# The effective Hubbard $U$ of a metal–oxygen cell: limits and scaling

**Student:** If the repulsion on the metal is infinite, how can the effective Hubbard $U$ be finite?

**Lecturer:** The second hole can go to oxygen. Take a square lattice of unit spacing and count holes from filled shells. Each site has a $d_{x^2-y^2}$ orbital with energy zero and repulsion $U_d$. Each bond has an oxygen $p_\sigma$ orbital with energy $\Delta$, joined to its two metal neighbours by hopping of magnitude $t_{pd}$. There is no other hopping and no intersite repulsion. With suitable phases, $d_{\mathbf k}$ couples with amplitude $-2t_{pd}\mu_{\mathbf k}$ to

$$b_{\mathbf k}=\frac{\sin(k_x/2)\,p_{x\mathbf k}+\sin(k_y/2)\,p_{y\mathbf k}}{\mu_{\mathbf k}},\qquad \mu_{\mathbf k}=\sqrt{\sin^2\frac{k_x}{2}+\sin^2\frac{k_y}{2}}.$$

The orthogonal combination does not hybridise, and we leave it empty. Fourier transforming $b_{\mathbf k}$ gives one Wannier orbital per site. A cell is one $d$ orbital and its own $b$, coupled by $-\tau$, where $\tau=2\lambda_0t_{pd}>0$ and $\lambda_0$ is the Brillouin-zone average of $\mu_{\mathbf k}$, equal to 0.958.

**Student:** But each oxygen is shared. You have dropped the coupling between cells.

**Lecturer:** That coupling comes from the other Fourier coefficients $\lambda_{\mathbf R}$ of $\mu_{\mathbf k}$, and it is the perturbation of the cell-perturbation method. Parseval's theorem gives $\sum_{\mathbf R}\lambda_{\mathbf R}^2=\langle\mu_{\mathbf k}^2\rangle=1$, so the cell holds a fraction $\lambda_0^2=$ 0.918 of the squared hybridisation. We define $U_{\rm eff}$ at zeroth order in the rest, as the cost of moving a hole between two singly occupied cells:

$$U_{\rm eff}=E_2+E_0-2E_1,$$

with $E_n$ the lowest cell energy for $n$ holes.

## Diagonalising the cell

**Lecturer:** The empty cell has $E_0=0$. For one hole the secular equation is $E(E-\Delta)=\tau^2$, so

$$E_1=\frac\Delta2-\sqrt{\frac{\Delta^2}{4}+\tau^2}.$$

Let $U_b$ be the repulsion of two holes in $b$; it vanishes when the oxygen repulsion $U_p$ does. The two-hole singlets $d^2$, $db$ and $b^2$ have the Hamiltonian

$$\begin{pmatrix}U_d&-\sqrt2\tau&0\\-\sqrt2\tau&\Delta&-\sqrt2\tau\\0&-\sqrt2\tau&2\Delta+U_b\end{pmatrix}.$$

The $\sqrt2$ arises because the $db$ singlet has two spin components of amplitude $1/\sqrt2$, whose hopping amplitudes add. Eliminating $d^2$ and $b^2$ makes $E_2$ the root, below both poles, of

$$E=\Delta-\frac{2\tau^2}{U_d-E}-\frac{2\tau^2}{2\Delta+U_b-E}.\tag{1}$$

This root lies below the $db$ triplet, whose energy is $\Delta$. For $U_d\to\infty$ and $U_b=0$ it is $E_2=3\Delta/2-\sqrt{\Delta^2/4+2\tau^2}$, and $U_{\rm eff}$ becomes

$$U_\infty=\frac\Delta2+2\sqrt{\frac{\Delta^2}{4}+\tau^2}-\sqrt{\frac{\Delta^2}{4}+2\tau^2}.\tag{2}$$

## The ratio of $\Delta$ to $\tau$

**Student:** Two energies remain, so dimensional analysis gives $U_\infty=\tau f(\Delta/\tau)$. At small $\tau$ and positive $\Delta$, I expect $\Delta$ plus a term of order $\tau^2/\Delta$.

**Lecturer:** Dimensions allow that term, but its coefficient is zero. Define $r(s)=\sqrt{\Delta^2/4+s}$ and expand:

$$r(s)=\frac\Delta2+\frac{s}{\Delta}-\frac{s^2}{\Delta^3}+\frac{2s^3}{\Delta^5}-\dots$$

The two separate holes gain $2\tau^2/\Delta$ together, and the singlet gains the same amount. What survives is

$$U_\infty=\Delta+\frac{2\tau^4}{\Delta^3}-\frac{12\tau^6}{\Delta^5}+\dots\tag{3}$$

**Student:** The signs alternate. Could the sum fall below $\Delta$?

**Lecturer:** No. For either sign of $\Delta$, equation (2) reads

$$U_\infty=\max(\Delta,0)+\left[2r(\tau^2)-r(0)-r(2\tau^2)\right],$$

and the bracket is positive because $r$ is strictly concave. The bracket is also even in $\Delta$. Hence for $\Delta\to-\infty$, where the holes sit on oxygen, $U_\infty\simeq2\tau^4/|\Delta|^3$.

**Student:** At $\Delta=0$ the second hole reaches oxygen for free. What does it pay for?

**Lecturer:** Lost hybridisation energy. Two separate holes gain $2\tau$, whereas a pair barred from $d^2$ gains $\sqrt2\tau$. Expanding (2) for $|\Delta|\ll\tau$, which is also the large-$\tau$ regime, gives

$$U_\infty=(2-\sqrt2)\tau+\frac\Delta2+\frac{4-\sqrt2}{16}\,\frac{\Delta^2}{\tau}+\dots\tag{4}$$

**Student:** Then where is the crossover? "At $\Delta$ of order $\tau$" is no number.

**Lecturer:** Use the scaling exponent

$$\eta=\frac{\partial\ln U_\infty}{\partial\ln\tau}=\frac{2\tau^2}{U_\infty}\left[\frac1{r(\tau^2)}-\frac1{r(2\tau^2)}\right].$$

Since $U_\infty$ is homogeneous of degree one, the exponent for $\Delta$ is $1-\eta$. We have $\eta=1$ at $\Delta=0$ and $\eta\simeq8\tau^4/\Delta^4$ at large positive $\Delta$. The two exponents are equal at $\Delta/\tau=$ 0.716.

The series have their own boundaries, set by the branch points $\Delta=\pm2i\tau$ and $\pm2\sqrt2\,i\tau$. Series (4) converges for $|\Delta|<2\tau$ and series (3) for $\Delta>2\sqrt2\tau$. Between these bounds both diverge, and we use (2).

How does $U_\infty$ pass from one limit to the other? The plot shows $U_\infty/\tau$ from (2), where $U_d\to\infty$ and $U_b=0$, against $\Delta/\tau$, with the crossover $\eta=1/2$ marked at 0.716. The full result lies above the unhybridised cost $\max(\Delta,0)$ everywhere, by the most at $\Delta=0$, and approaches it on both sides, whereas the three terms of (4) follow the curve only at small $|\Delta|/\tau$.

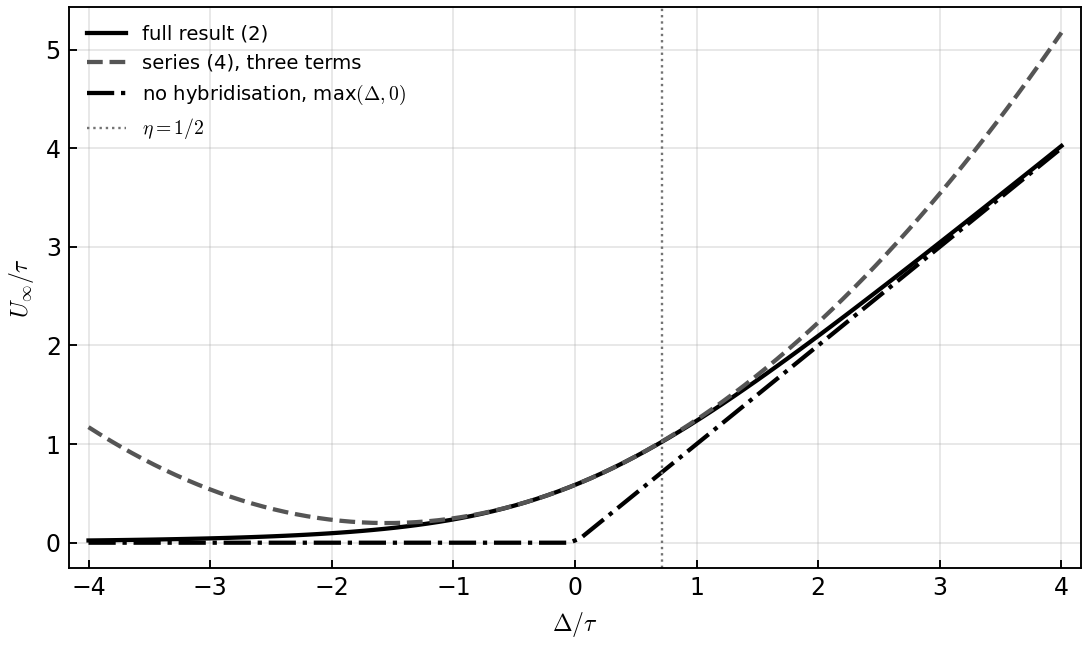

## Finite repulsions

**Student:** Your cancellation rested on infinite $U_d$. What happens without it?

**Lecturer:** Keep $U_b=0$ and take $\Delta>0$ from here on. At $U_d=0$ both holes occupy the bonding orbital, so $E_2=2E_1$. First-order perturbation theory in $U_d$ then gives

$$U_{\rm eff}\simeq n_d^2U_d,\qquad n_d=\frac12\left(1+\frac{\Delta}{\sqrt{\Delta^2+4\tau^2}}\right),$$

where $n_d$ is the $d$ weight of that orbital. At the other end, $U_d\gg\Delta,\tau$, virtual hopping into $d^2$ gives

$$U_{\rm eff}\simeq U_\infty-\frac{2w\tau^2}{U_d},\qquad w=\frac12\left(1+\frac{\Delta}{\sqrt{\Delta^2+8\tau^2}}\right),$$

where $w$ is the $db$ weight of the two-hole ground state at infinite $U_d$.

For $\tau\ll\Delta$ and $\tau\ll|U_d-\Delta|$, expand about the lower of $db$ and $d^2$:

$$U_{\rm eff}\simeq\begin{cases}\Delta-\dfrac{2\tau^2}{U_d-\Delta},&U_d>\Delta\quad\text{(charge-transfer regime)},\\[2ex]U_d-\dfrac{2\tau^2U_d}{\Delta(\Delta-U_d)},&U_d<\Delta\quad\text{(Mott–Hubbard regime)}.\end{cases}$$

**Student:** Both blow up at $U_d=\Delta$.

**Lecturer:** There $d^2$ and $db$ are degenerate. Their two-level splitting is $\sqrt{(U_d-\Delta)^2+8\tau^2}$, so the crossover occupies $|U_d-\Delta|\lesssim2\sqrt2\tau$. At its centre the lower combination drops by $\sqrt2\tau$. Being half $db$, it drops a further $\tau^2/\Delta$ through $b^2$. Adding $-2E_1\simeq2\tau^2/\Delta$ gives

$$U_{\rm eff}\simeq\Delta-\sqrt2\tau+\frac{\tau^2}{\Delta}.\tag{5}$$

The leading correction is now linear in $\tau$.

**Student:** So finite $U_d$ pulls $U_{\rm eff}$ down, while the quartic term pushes it up. Which wins?

**Lecturer:** They balance when $E_2=\Delta+2E_1$. Insert this in (1) and use $\tau^2=|E_1|(|E_1|+\Delta)$ to find

$$U_d^*=4\Delta+\frac{\Delta^2}{|E_1|},$$

which approaches $\Delta^3/\tau^2$ at small $\tau$. The derivative $\partial E_2/\partial U_d$ is the $d^2$ weight, which is positive. Thus $U_{\rm eff}$ exceeds $\Delta$ above $U_d^*$ and is smaller than $\Delta$ below it. The condition $U_d\gg\Delta$ is insufficient to fix even the sign of the correction.

**Student:** And the oxygen repulsion?

**Lecturer:** At infinite $U_d$, equation (1) gives

$$E_2=\frac{3\Delta+U_b}{2}-\sqrt{\frac{(\Delta+U_b)^2}{4}+2\tau^2}.$$

Small $U_b$ therefore adds $(1-w)U_b$ to $U_\infty$, and large $U_b$ gives $U_{\rm eff}\simeq\sqrt{\Delta^2+4\tau^2}-2\tau^2/U_b$. At small $\tau$,

$$U_{\rm eff}\simeq\Delta+\frac{2\tau^2}{\Delta}\,\frac{U_b}{\Delta+U_b},$$

so the quadratic term returns and reaches half its limiting size at $U_b=\Delta$.

## A model nickelate plane

**Student:** What numbers would you get for LaNiO₂?

**Lecturer:** We take a model NiO₂ plane as its stand-in, with assumed values $\Delta=$ 8 eV and $t_{pd}=$ 1.3 eV, so the results belong to the model. Then $\tau=$ 2.49 eV and $\Delta/\tau=$ 3.21, inside the convergence range of (3). Equation (2) gives $U_\infty=$ 8.09 eV, with $\eta=$ 0.038. The same $\tau$ at $\Delta=0$ would give 1.46 eV.

**Student:** Then $U_\infty$ is close to $\Delta$ because hybridisation hardly shifts the levels?

**Lecturer:** It is close because the shifts cancel. The two second-order terms are each 1.55 eV, while $U_\infty-\Delta$ is 0.094 eV. In (3), the quartic term adds 0.15 eV and the next term subtracts 0.088 eV. Turning on $U_b$ raises $U_{\rm eff}$ with initial slope 0.125, towards a ceiling of 9.42 eV.

For finite $U_d$, diagonalise the singlet matrix with $U_b=0$ and three assumed repulsions:

| $U_d$ (eV) | $U_{\rm eff}$ (eV) |
|---|---|
| 4 | 3.14 |
| 8 | 5.35 |
| 16 | 7.04 |
| $\infty$ | 8.09 |

The crossover half-width $2\sqrt2\tau$ is 7.05 eV, so the first two rows lie within the crossover. The second is at its centre, where (5) gives 5.25 eV. All three finite repulsions lie below $U_d^*=$ 122 eV, so each yields $U_{\rm eff}<\Delta$, whereas infinite $U_d$ yields $U_{\rm eff}>\Delta$.